GEL DOSE OF A MULTILIGAND CLUSTER RESIST

Result to be derived. A cluster carries f ligands. Exposure to dose D turns each ligand into a condensation site with probability 1 − exp(−kD). A fraction p of the sites pairs without loops. An unbounded network then appears at

D_g = −(1/k) ln[1 − 1/(p(f−1))], provided p(f−1) > 1.

1. PREMISES AND CONVENTIONS

Dose. D is the incident energy per area. It has the same value over the whole film region considered. The constant k has the unit area per energy and is the same for every ligand.

P1 (clusters). The film holds identical clusters, each with f ligands, f a whole number and f ≥ 2. Their number is taken to infinity.

P2 (exposure). A ligand still present at dose D is lost in the next step dD with probability k dD, independently of all other ligands. A lost ligand leaves one condensation site. No other group of the cluster forms links.

P3 (condensation). After exposure each site becomes paired with probability p, independently of the other sites, where 0 < p ≤ 1 and p does not depend on dose. Two paired sites share one bond. For a tin cluster the model takes Sn–OH as the site, and the bond forms by

Sn–OH + HO–Sn → Sn–O–Sn + H₂O.

An unpaired site carries no bond.

P4 (partners, no loops). The partner of a paired site is drawn with equal weight from all paired sites of the film. Bonds followed outward from a starting cluster never lead back to a cluster already reached. The draws on different branches are independent.

Names. A structure is a set of clusters connected by bonds. The gel is present when a randomly chosen cluster has a positive probability of belonging to an unbounded structure. This probability is the gel fraction w. The gel dose D_g is the dose above which w > 0 and up to which w = 0.

2. FROM DOSE TO SITES

Let s(D) be the probability that a ligand survives dose D. By P2,

s(D + dD) = s(D)(1 − k dD),
ds/dD = −k s, s(0) = 1.

The solution is s = exp(−kD). The probability that a ligand position has become a site is therefore

q(D) = 1 − exp(−kD). (1)

A position carries a bond if it has become a site and the site is paired. By P3 these two probabilities multiply:

α = p q = p[1 − exp(−kD)]. (2)

At every finite dose q < 1, hence α < 1. For D > 0 also α > 0.

3. BONDS ON A RANDOMLY CHOSEN CLUSTER

The f positions are independent, and each is bonded with probability α. The number n of bonds on a randomly chosen cluster is binomial:

P(n) = C(f,n) αⁿ (1−α)^(f−n), n = 0, …, f. (3)

C(f,n) is the binomial coefficient. The mean number of bonds is fα.

4. BONDS ON A CLUSTER REACHED ALONG A BOND

Growth of a structure depends on the clusters found by following bonds. Their statistics differ from (3), because a cluster with n bonds offers n paired sites as possible partners. By P4 it is reached with a weight proportional to n P(n). Normalisation divides by the mean, Σ n P(n) = fα.

One of the n bonds is the one used for arrival. Let m = n − 1 count the others. Then

Q(m) = (m+1) P(m+1)/(fα)
= (m+1) C(f,m+1) α^(m+1) (1−α)^(f−1−m)/(fα).

The identity (m+1) C(f,m+1) = f C(f−1,m) removes the factor f, and one power of α cancels:

Q(m) = C(f−1,m) α^m (1−α)^(f−1−m), m = 0, …, f−1. (4)

This is a binomial distribution over f − 1 positions. The arrival position is used up, and each of the others is bonded with probability α. The mean number of onward bonds is

R = (f−1)α = p(f−1)[1 − exp(−kD)]. (5)

R is the branching ratio: the mean number of new clusters to which a cluster reached along a bond leads.

5. MEAN SIZE BELOW THE THRESHOLD

Start from a randomly chosen cluster, generation 0. Generation g holds the clusters reached after g bonds. By P4 every onward bond leads to a new cluster.

Generation 1 has mean size fα. Each of its clusters adds R clusters on average to the next generation, and so on. By linearity of the mean,

mean size of generation g = fα R^(g−1), g ≥ 1.

The mean number of clusters in the structure containing the starting cluster is

S = 1 + fα(1 + R + R² + …).

For R < 1 the geometric series converges:

S = 1 + fα/(1−R)
= [1 − (f−1)α + fα]/[1 − (f−1)α]
= (1+α)/[1 − (f−1)α]. (6)

S is an average over clusters, so a structure of x clusters is counted x times. It is the weight-average size in units of clusters.

A quantity with a finite mean is finite with probability 1. Hence R < 1 implies w = 0. As R rises to 1, S grows without bound. For R ≥ 1 and D > 0 the terms of the series do not fall to zero, and S is infinite. An infinite mean alone does not prove that an unbounded structure exists, so the probability itself is needed.

6. PROBABILITY OF AN UNBOUNDED BRANCH

Follow one bond outward. The cluster entered is layer 1 of the branch, and its onward neighbours form layer 2. Let u_g be the probability that layer g + 1 is empty. Layer 1 contains the entered cluster, so u₀ = 0.

Layer g + 2 is empty if none of the f − 1 onward positions starts a subbranch that reaches that far. One position meets this condition if it has no bond, probability 1 − α, or if it has a bond whose subbranch has its own layer g + 1 empty, probability α u_g. By independence,

u_(g+1) = F(u_g), F(x) = (1 − α + αx)^(f−1). (7)

An empty layer is followed by empty layers, so u_g does not decrease with g. It is bounded by 1 and has a limit u, the probability that the branch is finite. Since F is continuous, u = F(u).

The limit is the smallest root in [0,1]. To see this, let r be any root there. Then u₀ = 0 ≤ r. If u_g ≤ r, then u_(g+1) = F(u_g) ≤ F(r) = r, because F does not decrease. Hence u ≤ r for every root r.

Now let v = 1 − u, the probability that the branch is unbounded. It is the largest root in [0,1] of

v = 1 − (1 − αv)^(f−1). (8)

Set y = 1 − αv and use

1 − y^(f−1) = (1−y)(1 + y + … + y^(f−2)), 1 − y = αv.

Equation (8) becomes v = v H(v), with

H(v) = α Σ (1 − αv)^j, j = 0, …, f−2. (9)

Thus either v = 0 or H(v) = 1.

Take f ≥ 3 and D > 0. Three properties of H settle the question:

a) H(0) = (f−1)α = R.
b) H decreases strictly on [0,1]. Its derivative is −α² Σ j(1−αv)^(j−1). The term j = 1 contributes −α², and no term is positive.
c) H(1) = 1 − (1−α)^(f−1) < 1, by summing the geometric series.

Case R ≤ 1. For v > 0, H(v) < H(0) ≤ 1. The sole root of (8) in [0,1] is v = 0. Every branch is finite with probability 1.

Case R > 1. H starts above 1 and ends below 1. By continuity and strict decrease, H(v) = 1 has one root with 0 < v < 1. It is the largest root of (8), hence the probability sought.

The case f = 2 is separate. There R = α < 1 at every finite dose, and section 5 gives w = 0.

7. GEL FRACTION

A randomly chosen cluster has f positions. Each leads to an unbounded branch with probability αv. The cluster is outside the gel if none of them does:

w = 1 − (1 − αv)^f. (10)

For D > 0, w is positive exactly when v is positive. By section 6 this requires R > 1. At D = 0 there are no bonds and w = 0. The threshold is therefore

R = (f−1)α = 1, or α_g = 1/(f−1). (11)

The factor is f − 1 and not f, because one bond of every cluster reached has been spent on arrival.

8. SOLVING FOR THE DOSE

Write b = p(f−1). By (5),

R(D) = b[1 − exp(−kD)].

This function rises strictly from 0 and approaches b, which it does not reach at finite dose. Two cases follow.

b ≤ 1: R(D) < 1 at every finite dose. No gel forms, even if nearly every ligand has been lost.

b > 1: R(D) crosses 1 once. At the crossing,

b[1 − exp(−kD_g)] = 1,
exp(−kD_g) = 1 − 1/b.

The right side lies between 0 and 1, so its logarithm exists and is negative. Taking it gives

D_g = −(1/k) ln[1 − 1/(p(f−1))], p(f−1) > 1. (12)

An equivalent form is

D_g = (1/k) ln[b/(b−1)]. (13)

This is the stated result. It holds under P1 to P4.

9. CONSEQUENCES

Composition at the gel dose. From (2) and (11), the fraction of ligands lost is

q_g = 1/[p(f−1)].

The mean number of sites per cluster is f q_g = f/[p(f−1)]. The mean number of bonded positions per cluster is fα_g = f/(f−1). Each bond uses two positions, so the number of bonds per cluster is

f/[2(f−1)]. (14)

This number contains neither p nor k. Incomplete pairing raises the dose needed for gelation, but leaves the number of bonds at gelation unchanged.

Effect of pairing. Differentiate (13) with respect to b:

dD_g/db = (1/k)[1/b − 1/(b−1)] = −1/[k b(b−1)].

With b = p(f−1), at fixed f and k,

∂D_g/∂p = −1/{k p[p(f−1) − 1]}. (15)

The derivative is negative: more complete pairing lowers the gel dose. Its magnitude grows without bound as p falls to 1/(f−1), where D_g itself diverges.

Effect of ligand number. At fixed p and k, b grows with f. Since dD_g/db < 0, a cluster with more ligands gels at a lower dose.

Lower bound. For 0 < z < 1, −ln(1−z) = z + z²/2 + z³/3 + …, with positive terms. Setting z = 1/b gives

D_g > 1/[k p(f−1)]. (16)

The right side is the dose obtained if q is replaced by its initial linear growth kD. Depletion of the ligands makes the true threshold of the model higher.

Onset of the gel. Let D approach D_g from above. At α_g, H(v) < 1 for every v > 0. By continuity in α, the root of H(v) = 1 must then tend to zero as R tends to 1. Expand (9) for small v, using 0 + 1 + … + (f−2) = (f−1)(f−2)/2:

H(v) = R − α²v(f−1)(f−2)/2 + O(v²).

Set H(v) = 1 and insert α = α_g in the leading term:

v ≈ 2(R−1)(f−1)/(f−2).

From (10), w = fαv + O(v²), and therefore

w ≈ 2f(R−1)/(f−2).

The slope of the branching ratio at the gel dose is

dR/dD = k b exp(−kD_g) = k b(1 − 1/b) = k(b−1).

The gel fraction thus starts with the finite slope

dw/dD at D_g from above = 2f k[p(f−1) − 1]/(f−2). (17)

The gel fraction is continuous at D_g, while its slope jumps from zero to (17).

10. NUMERICAL ILLUSTRATION: BUTYLTIN DODECAMER

The model cluster has one butyl ligand on each of its twelve tin atoms, so f = 12. Full condensation means p = 1. The rate constant is an assumed parameter, k = 0.02 cm²/mJ. The doses below are therefore results of the model.

Condition. p(f−1) = 11 > 1, so a gel dose exists.

Gel dose. Equation (12) gives

D_g = −(1/k) ln(1 − 1/11) = 4.77 mJ/cm².

State at the gel dose:

fraction of ligands lost: q_g = 0.0909
sites per cluster: f q_g = 1.09
bonds per cluster: 0.545

Below the gel dose. At D = D_g/2, equation (2) gives α = 0.0465. By (6) the weight-average structure holds S = 2.14 clusters.

Above the gel dose. At D = 10 mJ/cm², equation (2) gives α = 0.181 and (5) gives R = 1.99. The positive root of (8) is v = 0.836. By (10) the gel fraction is w = 0.861.

Equation (10), with v from (8), gives the gel fraction plotted here against dose for p = 1, 1/2 and 1/4, at fixed f = 12 and k = 0.02 cm²/mJ. Each curve is zero up to its own gel dose, 4.77, 10.0 and 22.6 mJ/cm² respectively, and leaves zero there with a kink. Less complete pairing moves the onset to a higher dose and makes the initial rise less steep.

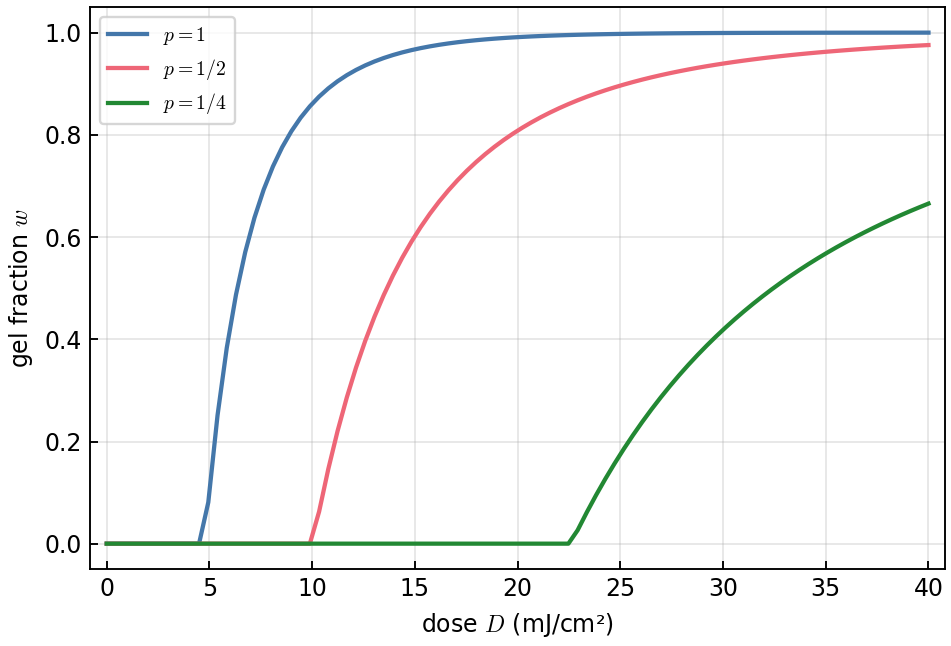

